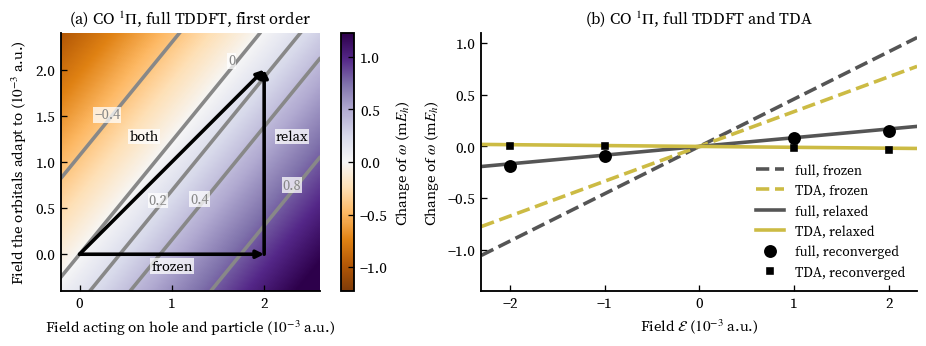

The figure follows the excitation energy $\omega$ of the lowest $^1\Pi$ state of carbon monoxide in a weak axial field, computed by linear-response TDDFT with a local density functional. Panel (a) splits the field's effect into two independent steps. Along the horizontal axis, the field acts on the hole and the particle while the ground-state orbitals stay frozen. Along the vertical axis, those orbitals adapt, changing the potential and the electron interaction that determine $\omega$. A real field does both equally, so it follows the diagonal arrow.

Many programs offer the Tamm–Dancoff approximation (TDA), which drops the de-excitation part of the response equations.

**Suppose panel (a) were redrawn for the TDA, with the same axes and contour levels. Using panel (b), what would you find?**

**A.** The diagonal arrow ends on the purple side of the zero contour, and the contours cross the "frozen" arrow farther apart.

**B.** The zero contour is vertical, because the TDA leaves out the adaptation of the orbitals.

**C.** The diagonal arrow ends on the orange side of the zero contour, and the contours cross the "frozen" arrow farther apart.

**D.** The diagonal arrow ends on the orange side of the zero contour, and the contours cross the "frozen" arrow closer together.

**Answer: C**

The solid yellow line gives the change along the diagonal. It falls slightly to the right, so the arrowhead at field 2 has a small negative value: orange, just past the zero contour. The dashed yellow line gives the change along the "frozen" arrow. It reaches about 0.7 m$E_h$ at field 2, so contours 0.2 m$E_h$ apart cross that arrow every $0.2\times2/0.7\approx0.6$ field units, farther apart than those drawn now.

**Why the others fail**

- **A** has the right spacing, but a purple arrowhead would need a solid yellow line that rises to the right, as the grey one does.
- **B** would make the "relax" arrow change nothing, and the solid and dashed yellow lines would coincide. The TDA simplifies the excitation's amplitudes; orbital adaptation is a separate choice.
- **D** has the right arrowhead, but closer contours would need a dashed yellow line steeper than the dashed grey one.

**What the two settings do**

The dipole change on excitation is $-d\omega/d\mathcal{E}$, minus the slope at zero field. An "unrelaxed" density supplies only the dashed slope; a "relaxed" density, at the cost of one extra linear solve, supplies the solid one. The reconverged points, where the whole calculation was repeated in the field, follow the solid slopes near zero.

Now compare the drop from dashed to solid at field 2 in each colour. The drops are nearly equal, while the dashed lines start from clearly different heights. Switching to the TDA therefore mainly alters the frozen part. Since relaxation cancels most of that part, even this modest shift is enough to reverse the sign of the relaxed dipole change.